# Magnetic excitons of a singlet ground state: two routes to one dispersion

Take a model layered antiferromagnet: spin-1 ions on a square lattice, with strong easy-plane anisotropy. Its Hamiltonian is

$$H=J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j+D\sum_i (S_i^z)^2,\qquad J>0,\; D>0 .$$

**Conventions.** Each bond counts once, each site has $z=4$ neighbours at displacements $\boldsymbol\delta$, and $\hbar=1$, so frequencies are energies. The Fourier transform of the exchange is

$$J(\mathbf k)=J\sum_{\boldsymbol\delta}e^{i\mathbf k\cdot\boldsymbol\delta}=zJ\gamma_{\mathbf k},\qquad \gamma_{\mathbf k}=\tfrac12(\cos k_xa+\cos k_ya),$$

with lattice constant $a$. Hence $-1\le\gamma_{\mathbf k}\le1$, and $\gamma_{\mathbf Q}=-1$ at $\mathbf Q=(\pi/a,\pi/a)$.

With $J=0$ an ion has the singlet $|0\rangle$ at energy 0 and the doublet $|{\pm1}\rangle$ at energy $D$. Exchange lets an excited ion pass its excitation to a neighbour. The claim to derive is that, in the disordered phase, this gives two degenerate modes

$$\boxed{\;\omega_{\mathbf k}=\sqrt{D\,[D+2J(\mathbf k)R(T)]}\;},\qquad R(T)=n_0-n_1 ,$$

where $n_0$ is the thermal population of $|0\rangle$, and $n_1$ that of *each* doublet state. At $T=0$, $R=1$.

> **Predict.** At which wavevector is the mode lowest, and when does it reach zero at $T=0$?

The lowest $J(\mathbf k)$ is $-zJ$, at $\mathbf Q$. The mode softens there when $D=2zJ$. What replaces it at smaller $D$ is part of both derivations.

## Route 1: SU(3) flavour waves

### Step 1. One boson per level

Give each site three bosons $b_0,b_1,b_{-1}$, one for each level, with exactly one boson per site:

$$b_0^\dagger b_0+b_1^\dagger b_1+b_{-1}^\dagger b_{-1}=1 .$$

The spin operators become

$$S^+=\sqrt2\,(b_1^\dagger b_0+b_0^\dagger b_{-1}),\qquad S^z=b_1^\dagger b_1-b_{-1}^\dagger b_{-1}.$$

### Step 2. Condense the singlet boson

At $T=0$ start from the product state with every ion in $|0\rangle$. The constraint gives $b_0\to\sqrt{1-b_1^\dagger b_1-b_{-1}^\dagger b_{-1}}$, which is 1 to the order needed below. Then

$$S^+\simeq\sqrt2\,(b_1^\dagger+b_{-1}),\qquad S^-\simeq\sqrt2\,(b_1+b_{-1}^\dagger).$$

> **Predict.** Does $S_i^zS_j^z$ enter the quadratic Hamiltonian?

No. Each $S^z$ is already quadratic in the bosons, so the product is quartic. The rest, $\tfrac12(S_i^+S_j^-+S_i^-S_j^+)$, both moves excitations and creates them in pairs, each with amplitude $J$. After Fourier transformation, apart from a constant,

$$H_2=\sum_{\mathbf k}\Big\{[D+J(\mathbf k)]\big(b_{1\mathbf k}^\dagger b_{1\mathbf k}+b_{-1\mathbf k}^\dagger b_{-1\mathbf k}\big)+J(\mathbf k)\big(b_{1\mathbf k}^\dagger b_{-1,-\mathbf k}^\dagger+\text{h.c.}\big)\Big\}.$$

### Step 3. Find the normal modes

The equations of motion couple $b_{1\mathbf k}$ to $b^\dagger_{-1,-\mathbf k}$:

$$i\frac{d}{dt}\begin{pmatrix}b_{1\mathbf k}\\ b^\dagger_{-1,-\mathbf k}\end{pmatrix}=\begin{pmatrix}D+J(\mathbf k)&J(\mathbf k)\\-J(\mathbf k)&-D-J(\mathbf k)\end{pmatrix}\begin{pmatrix}b_{1\mathbf k}\\ b^\dagger_{-1,-\mathbf k}\end{pmatrix}.$$

The eigenvalues are $\pm\omega_{\mathbf k}$, with

$$\omega_{\mathbf k}^2=[D+J(\mathbf k)]^2-J(\mathbf k)^2=D[D+2J(\mathbf k)] .$$

The pair $b_{-1\mathbf k},\,b^\dagger_{1,-\mathbf k}$ obeys the same equations. The mode is therefore a doublet, with $R=1$.

### Step 4. Allow thermal populations

At $T>0$ keep $b_0$ as an operator and use $A_m=b_0^\dagger b_m$ with $m=\pm1$. In these terms $S^+=\sqrt2(A_1^\dagger+A_{-1})$. On one site,

$$[A_1,S^+]=\sqrt2\,(b_0^\dagger b_0-b_1^\dagger b_1),\qquad [A_1,S^-]=-\sqrt2\,b_{-1}^\dagger b_1 .$$

> **Predict.** Replace both commutators by their thermal averages. What is left?

The first becomes $\sqrt2\,R$. The second averages to zero, because the ion's thermal state is diagonal in $S^z$. The $S^z_iS^z_j$ term yields $A_{1i}S^z_j$, which has no linear part because $\langle A_1\rangle=\langle S^z\rangle=0$. Hence

$$i\dot A_{1i}=D A_{1i}+RJ\sum_{j\in\mathrm{nn}(i)}\big(A_{1j}+A^\dagger_{-1,j}\big).$$

The equation for $A^\dagger_{-1}$ has the same terms with opposite signs. This is the matrix of Step 3 with $J(\mathbf k)$ replaced by $RJ(\mathbf k)$, so

$$\omega_{\mathbf k}^2=D[D+2RJ(\mathbf k)].$$

### Step 5. Cross the soft point at $T=0$

For $D<2zJ$ the pure singlet is unstable. Define $|x\rangle=(|1\rangle+|{-1}\rangle)/\sqrt2$ and $|y\rangle=(|1\rangle-|{-1}\rangle)/\sqrt2$. Then $S^x|0\rangle=|x\rangle$, $S^x|x\rangle=|0\rangle$ and $S^x|y\rangle=0$. Condense instead

$$|c_i\rangle=\cos\theta\,|0\rangle+\eta_i\sin\theta\,|x\rangle,$$

with $\eta_i=\pm1$ on the two sublattices. The moment is $\langle S_i^x\rangle=\eta_i m$ with $m=\sin2\theta$, and the energy per site is

$$e(\theta)=D\sin^2\theta-\tfrac12zJ\sin^22\theta .$$

Setting $e'(\theta)=\sin2\theta\,(D-2zJ\cos2\theta)=0$ gives the ordered solution

$$\cos2\theta=r\equiv\frac{D}{2zJ},\qquad m=\sqrt{1-r^2}.$$

Two states are orthogonal to $|c_i\rangle$: $|y\rangle$ and $|l_i\rangle=-\eta_i\sin\theta|0\rangle+\cos\theta|x\rangle$. Call the boson of the latter $l$. To the required order,

$$S_i^x\simeq\eta_i m\,(1-2l_i^\dagger l_i-y_i^\dagger y_i)+r\,(l_i+l_i^\dagger).$$

Terms linear in $l$ cancel at the energy minimum. The boson $y$ enters $S^y$ and $S^z$ linearly, but not $S^x$, so it does not mix with $l$ in the quadratic Hamiltonian. The on-site cost of $l$ is

$$\Delta=D\cos2\theta+2zJm^2=2zJr^2+2zJ(1-r^2)=2zJ .$$

Exchange adds $Jr^2(l_i+l_i^\dagger)(l_j+l_j^\dagger)$ on each bond. The equations of motion for $l_{\mathbf k}$ and $l^\dagger_{-\mathbf k}$ have the form of Step 3, with $D\to\Delta$ and $J(\mathbf k)\to r^2J(\mathbf k)$:

$$\boxed{\;\omega_{L\mathbf k}^2=\Delta^2+2\Delta r^2J(\mathbf k)=(2zJ)^2+D^2\gamma_{\mathbf k}\;}$$

This boson changes $S^x$, the component along the ordered moment, at first order: it is a longitudinal mode.

> **Predict.** Can linear dipolar spin-wave theory contain it?

That theory has one boson $a$ per site and, along the local moment, $S^\parallel=1-a^\dagger a$. No term is linear in $a$, so a single boson cannot make the moment oscillate in length. The second boson of the three-level description supplies the missing mode.

## Route 2: the response of one ion in its neighbours' field

This route uses no bosons. It finds how a single ion responds to an oscillating field, then lets the neighbours supply part of that field.

### Step 1. Respond

Let a field $f e^{-i\omega t}$ act on one ion through $-f e^{-i\omega t}S^x$. Its levels have energies $E_a$ and populations $p_a$. To first order in $f$, the equation of motion of the density matrix gives

$$\big(E_b-E_a-\omega\big)\,\delta\rho_{ba}=f\,(p_a-p_b)\,\langle b|S^x|a\rangle .$$

The response $\chi_0=\delta\langle S^x\rangle/f$ is therefore

$$\chi_0(\omega)=\sum_{a,b}\frac{(p_a-p_b)\,|\langle b|S^x|a\rangle|^2}{E_b-E_a-\omega}.$$

In the disordered phase $\langle\mathbf S\rangle=0$, so the average exchange field vanishes and the ion has its bare levels. The populations follow from $n_0+2n_1=1$ and $n_1/n_0=e^{-D/k_BT}$:

$$R=n_0-n_1=\frac{1-e^{-D/k_BT}}{1+2e^{-D/k_BT}} .$$

> **Predict.** Which transitions contribute, and with what weight?

$S^x$ connects $|0\rangle$ to each doublet state with squared matrix element $\tfrac12$. It does not connect the doublet states to each other. Adding upward and downward transitions,

$$\chi_0(\omega)=R\left[\frac1{D-\omega}+\frac1{D+\omega}\right]=\frac{2DR}{D^2-\omega^2}.$$

### Step 2. Close the loop

A neighbour with moment $\langle S_j^x\rangle$ adds $-J\langle S_j^x\rangle$ to the field. At wavevector $\mathbf k$,

$$S^x_{\mathbf k}=\chi_0\,[f_{\mathbf k}-J(\mathbf k)S^x_{\mathbf k}]\quad\Rightarrow\quad \chi(\mathbf k,\omega)=\frac{\chi_0}{1+J(\mathbf k)\chi_0}=\frac{2DR}{D^2+2DRJ(\mathbf k)-\omega^2}.$$

The pole is at $\omega^2=D[D+2RJ(\mathbf k)]$, the claimed result.

The matrix elements of $S^y$ have the same squares, so $S^y$ has the same pole. In the cross response of $S^x$ and $S^y$, the terms through $|1\rangle$ and $|{-1}\rangle$ cancel. The two poles are thus independent, and they form the doublet.

### Step 3. Repeat it in the ordered state at $T=0$

For $D<2zJ$ the neighbours exert a static field of magnitude $B=zJm$. On the sublattice with positive moment, the ion's Hamiltonian in the basis $|0\rangle,|x\rangle$ is

$$\begin{pmatrix}0&-B\\-B&D\end{pmatrix},$$

with level splitting $\Delta=\sqrt{D^2+4B^2}$ and ground-state moment $m=2B/\Delta$.

> **Predict.** What does self-consistency say about $\Delta$?

Insert $B=zJm$ into $m=2B/\Delta$. For $m\ne0$ this gives $\Delta=2zJ$, hence $m^2=1-D^2/\Delta^2=1-r^2$.

Within this two-level space $(S^x)^2=1$. The squared matrix element from the ground state to the upper level is therefore $1-m^2=r^2$. It is the same on the other sublattice, where $B$ changes sign. The state $|y\rangle$ does not contribute, because $S^x|y\rangle=0$. So

$$\chi_0^{L}(\omega)=\frac{2\Delta r^2}{\Delta^2-\omega^2}.$$

The loop of Step 2 places the pole at

$$\omega_{L\mathbf k}^2=\Delta^2+2\Delta r^2J(\mathbf k)=(2zJ)^2+D^2\gamma_{\mathbf k},$$

as in Route 1. The probe was parallel to the moment, so the mode is longitudinal.

## Work on both sides of the soft point

Assume $J=$ 0.1 meV, which puts the soft point at $2zJ=$ 0.800 meV.

**Disordered side.** Assume $D=$ 0.85 meV, so that $D/(2zJ)=$ 1.06. The gap at $\mathbf Q$ for $T=0$ is

$$\sqrt{D(D-2zJ)}=\text{0.206 meV}.$$

> **Predict.** Does warming raise or lower this gap?

Warming reduces $R$, which weakens the negative exchange term at $\mathbf Q$, so the gap rises. At 5 K, $R=$ 0.674 and the gap is 0.514 meV.

**Ordered side.** Assume instead $D=$ 0.7 meV, so that $r=$ 0.875. At $T=0$ the moment is $m=$ 0.484, and the longitudinal gap at $\mathbf Q$ is

$$\sqrt{(2zJ)^2-D^2}=\text{0.387 meV}.$$

On cooling from the disordered phase, the doublet softens when $R(T)=r$. Solving for the temperature,

$$k_BT_{\rm s}=\frac{D}{\ln[(1+2r)/(1-r)]},$$

which gives $T_{\rm s}=$ 2.63 K for this model.

> **Predict.** At $T=0$, move a small energy $\varepsilon$ from $D=2zJ$ to either side. Are the gaps at $\mathbf Q$ equal?

Above the soft point the squared gap is $(2zJ+\varepsilon)\varepsilon$. Below it, the squared longitudinal gap is $(4zJ-\varepsilon)\varepsilon$. Their ratio tends to 2 as $\varepsilon\to0$, so the longitudinal gap is larger by a factor tending to $\sqrt2$.

The gap at $\mathbf Q$ is plotted against the distance $\varepsilon$ from the soft point on either side, at $T=0$ and with $J=$ 0.1 meV held fixed. Both gaps rise from zero, steeply at first, and the longitudinal gap stays above the doublet gap over the range shown.

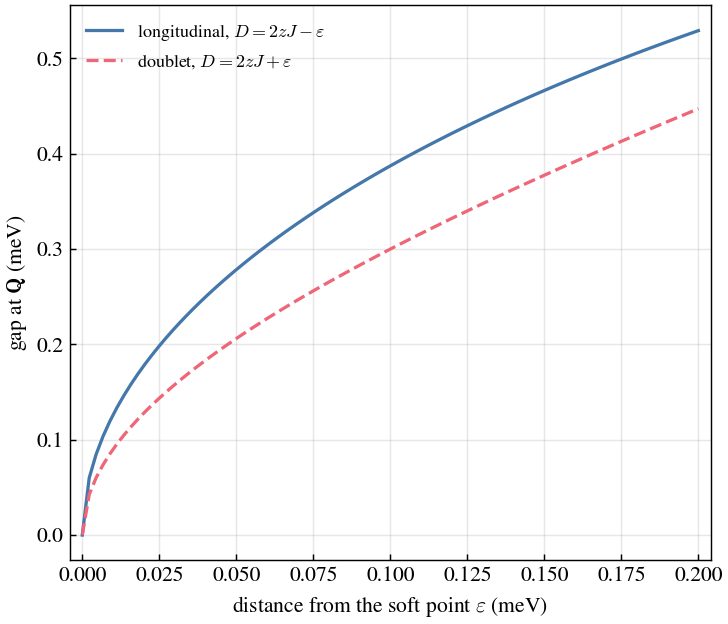

## What each route assumes

**Route 1** assumes:

- a product reference state, either all singlets or the staggered in-plane state of Step 5;
- at $T=0$, a Hamiltonian cut off at second order in the bosons that leave the condensate;
- at $T>0$, on-site commutators replaced by averages over the populations of an isolated ion.

**Route 2** assumes:

- a response linear in the applied field;
- neighbours that act through their average moment, so correlated fluctuations of different ions are dropped;
- populations set by the single-ion levels in the static average field.

**Both** assume the stated nearest-neighbour Hamiltonian. The disordered formula also requires $\langle\mathbf S\rangle=0$ and $D>2zJR(T)$. The longitudinal formula requires $T=0$ and $0<D<2zJ$.

The routes differ in method, but both start from uncorrelated ions. Their agreement checks the algebra; it does not test the correlations that both leave out.